# Net growth in a clean deposition–etch supercycle

## The balance

**Student:** My tungsten ALD process has a nucleation delay of 5 cycles on the non-growth area. I want to deposit for much longer than that and etch the islands away afterwards. What does the growth area keep?

**Lecturer:** Fix the model first. One supercycle is $N$ deposition cycles followed by one etch.

- The growth area gains a thickness $g$ in every cycle, starting with the first.
- On the non-growth area the first nuclei appear at the end of cycle $N_d$, with zero starting radius. They grow as isolated hemispheres whose radius gains $g$ per cycle.
- During the etch the flat film recedes at speed $v$ and an island surface at speed $\rho v$.
- "Clean" means that no island is left.

For $N>N_d$ the oldest islands have radius

$$R=g(N-N_d).$$

If $\rho$ is constant, they vanish after the time $R/(\rho v)$. The film loses $v$ times that, which is $R/\rho$. At the moment of clearing the growth area therefore keeps

$$G=g\left[N-\frac{N-N_d}{\rho}\right].$$

**Student:** Is that what I get, or the most I can get?

**Lecturer:** The most. Etching past the clearing moment removes more film. Nuclei of finite starting size make $R$ larger, which lengthens the etch. Both lower the result, so $G$ is an upper bound, reached when neither occurs.

**Student:** And with $\rho=1$?

**Lecturer:** Then $G=gN_d$ for every $N>N_d$. For $N\le N_d$ there are no islands to remove, and the film keeps $gN\le gN_d$. With equal etch speeds, one supercycle never gains more than $gN_d$.

## What dimensional analysis allows

**Student:** The etch speed has dropped out. Surely a faster etch matters?

**Lecturer:** It shortens the etch, but it can't change $G$. Give "cycle" its own dimension. Then $G$ is a length, $g$ a length per cycle, $N$ and $N_d$ are cycles, and $\rho$ is a pure number. The speed $v$ is the one quantity containing time, so no dimensionless group can include it. Five quantities and two dimensions leave three groups:

$$Y=\frac{G}{gN_d},\qquad \nu=\frac{N}{N_d},\qquad \rho,$$

and the balance becomes

$$Y=1+(\nu-1)\left(1-\frac1\rho\right).$$

At fixed $N$, $N_d$ and $\rho$, $G$ is proportional to $g$. There is no crossover in $g$ here.

## Constant etch ratio: the regimes

**Student:** That's a straight line in $\nu$. What is left to study?

**Lecturer:** Which term dominates, and where that changes. Take the parameters in turn.

**Cycle number.** Just above $N_d$, $G$ is $gN_d$ plus the correction $g(1-1/\rho)(N-N_d)$. For $\rho>1$ and large $N$, rewrite it as

$$G=gN\left(1-\frac1\rho\right)\left[1+\frac{N_d}{(\rho-1)N}\right].$$

The part gained beyond $gN_d$ equals $gN_d$ itself when $(\nu-1)(1-1/\rho)=1$, hence at

$$N=N_d\left(2+\frac{1}{\rho-1}\right).$$

This crossover tends to $2N_d$ for large $\rho$ and diverges as $\rho\to1$ from above.

**Etch ratio.** With $\rho=1+\varepsilon$ and small $\varepsilon$,

$$G=gN_d+g(N-N_d)(\varepsilon-\varepsilon^2+\dots).$$

For large $\rho$, $G$ approaches $gN$ from below, with the correction $-g(N-N_d)/\rho$. Halfway between $gN_d$ and $gN$ lies $\rho=2$, which is the crossover in $\rho$.

**Delay.** For $N_d\to0$, $G=gN(1-1/\rho)+gN_d/\rho$. For $N_d\to N$, $G=gN-g(N-N_d)/\rho$. With $\rho>1$, the two terms of the first form are equal at $N_d=(\rho-1)N$, which lies below $N$ if $\rho<2$.

**Student:** What if the islands etch more slowly than the film?

**Lecturer:** For $\rho<1$ every cycle beyond $N_d$ reduces $G$. It reaches zero at $N=N_d/(1-\rho)$. Beyond that point the film is consumed before the islands are.

## When the ratio depends on size

**Student:** My etch is strongly size-dependent, so there is no single $\rho$. Can't I measure the ratio at the radius $R$ where the etch begins and insert that?

**Lecturer:** No, because the island shrinks through all smaller radii. While its radius changes by $-dr$, the film loses $dr/\rho(r)$. The total loss is

$$L=\int_0^R\frac{dr}{\rho(r)}.$$

So the constant in the first formula must be replaced by the harmonic mean $\bar\rho=R/L$. Since $\rho(r)>0$, $L$ grows with $R$: the oldest islands still set the clearing time.

Take the model law $\rho(r)=1+r_0/r$, with a length $r_0$. Then

$$L=\int_0^R\frac{r\,dr}{r+r_0}=R-r_0\ln\left(1+\frac{R}{r_0}\right).$$

Subtract this from $gN=gN_d+R$:

$$G=gN_d+r_0\ln(1+x),\qquad x=\frac{R}{r_0}=\frac{g(N-N_d)}{r_0}.$$

**Student:** So the ceiling $gN_d$ is gone, although large islands etch almost like the film?

**Lecturer:** It is replaced by a logarithm, which has no upper limit but flattens. In groups, $\rho$ gives way to $\beta=r_0/(gN_d)$:

$$Y=1+\beta\ln\left(1+\frac{\nu-1}{\beta}\right).$$

**Student:** Then give me its limits.

**Lecturer:** For small $x$, use $\ln(1+x)=x-x^2/2+\dots$:

$$G=gN-\frac{g^2(N-N_d)^2}{2r_0}+\dots$$

This covers small $g$, large $r_0$, and $N$ close to $N_d$. For large $x$, use $\ln(1+x)=\ln x+1/x+\dots$:

$$G=gN_d+r_0\ln\frac{g(N-N_d)}{r_0}+\frac{r_0^2}{g(N-N_d)}+\dots$$

This covers large $g$, small $r_0$, and large $N$. As $r_0\to0$, the equal-speed result $gN_d$ returns.

For a small delay at fixed $N$, put $X=gN/r_0$ and expand in $N_d$:

$$G=r_0\ln(1+X)+gN_d\frac{X}{1+X}+\dots$$

When $N_d$ approaches $N$, $x$ becomes small and the first expansion applies.

**Student:** Where do the regimes meet?

**Lecturer:** At $x=1$, that is, at

$$N_\times=N_d+\frac{r_0}{g}.$$

There $\rho(R)=2$. Differentiating $G$ gives

$$\frac{\partial G}{\partial N}=\frac{g}{1+x},\qquad \frac{\partial G}{\partial N_d}=\frac{gx}{1+x}.$$

At $x=1$ one more deposition cycle and one more cycle of delay are worth the same, $g/2$ each. Below the crossover the deposition cycle is worth more, above it the delay. At $x=1$ the two truncated series for $\ln(1+x)$ give 1/2 and 1, on either side of $\ln2=$ 0.693.

A second crossover is where the logarithmic gain equals $gN_d$:

$$N_2=N_d\left[1+\beta\left(e^{1/\beta}-1\right)\right].$$

For large $\beta$ it is $N_d[2+1/(2\beta)+\dots]$. For small $\beta$ it grows as $N_d\,\beta e^{1/\beta}$.

## Numbers for the tungsten model

**Student:** Now put in my delay.

**Lecturer:** With $N_d=$ 5, I assume $g=$ 0.5 nm per cycle and $r_0=$ 5 nm. The results belong to this model. The equal-speed ceiling is $gN_d=$ 2.50 nm, and $\beta=$ 2. The crossovers are $N_\times=$ 15 and $N_2=$ 11.5.

The last column inserts the starting ratio $\rho(R)$ into the constant-ratio formula, as you proposed.

| $N$ | $R$ (nm) | $\rho(R)$ | $\bar\rho$ | $L$ (nm) | $G$ (nm) | $G$ from $\rho(R)$ (nm) |
|---|---|---|---|---|---|---|
| 7 | 1 | 6 | 11.3 | 0.0884 | 3.41 | 3.33 |
| 15 | 5 | 2 | 3.26 | 1.53 | 5.97 | 5 |
| 25 | 10 | 1.50 | 2.22 | 4.51 | 7.99 | 5.83 |
| 105 | 50 | 1.10 | 1.32 | 38.0 | 14.5 | 7.05 |

**Student:** My column is lower in every row. At least it's on the safe side?

**Lecturer:** As an estimate of what the model can keep, it is too low. As an upper bound, it is wrong, because the model exceeds it. The difference is

$$r_0\left[\ln(1+x)-\frac{x}{1+x}\right].$$

The bracket vanishes at $x=0$ and has the derivative $x/(1+x)^2>0$, so it is positive for all $x>0$. For small $x$ your version charges the film $R^2/r_0$, twice the leading loss $R^2/(2r_0)$.

How does the error from inserting the starting ratio develop as $N$ grows? The plot shows $G$ against $N$ from the model and from your version, with $N_d=$ 5, $g=$ 0.5 nm per cycle and $r_0=$ 5 nm held fixed. Both curves leave the equal-speed ceiling $gN_d$ together, but yours levels off while the model's keeps rising, so the gap widens with every added cycle.

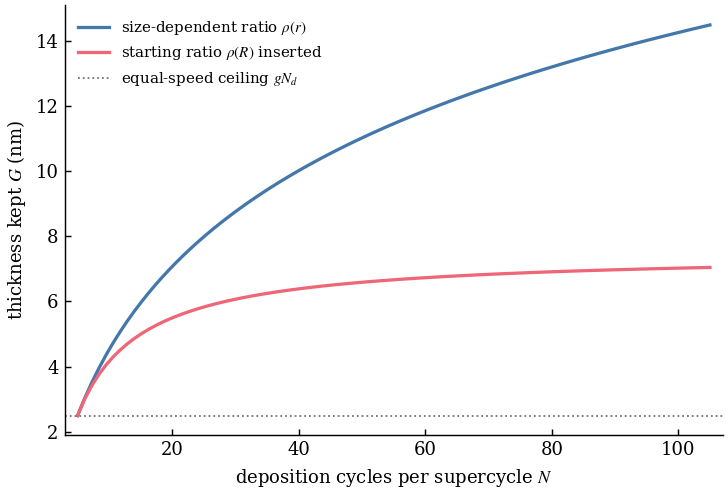

## One long supercycle or many short ones

**Student:** $G$ keeps rising with $N$. Then I should run one very long supercycle.

**Lecturer:** Compare the thickness kept per deposition cycle. Differentiation gives

$$\frac{d}{dN}\frac{G}{N}=-\frac{1}{N^2}\left\{gN_d\frac{x}{1+x}+r_0\left[\ln(1+x)-\frac{x}{1+x}\right]\right\}.$$

Both terms in the braces are positive for $N>N_d$, so $G/N$ falls. In the table the kept fraction $G/(gN)$ drops from 0.975 at $N=$ 7 to 0.276 at $N=$ 105.

**Student:** So splitting the deposition pays?

**Lecturer:** In retained thickness, yes, on one added premise: each etch restores the full delay $N_d$ on the non-growth area and leaves the growth area ready to grow from the next cycle. Then the gains add. Fifteen supercycles of 7 cycles use the same 105 deposition cycles as the last row. They keep 51.2 nm instead of 14.5 nm, at the price of fifteen etches instead of one.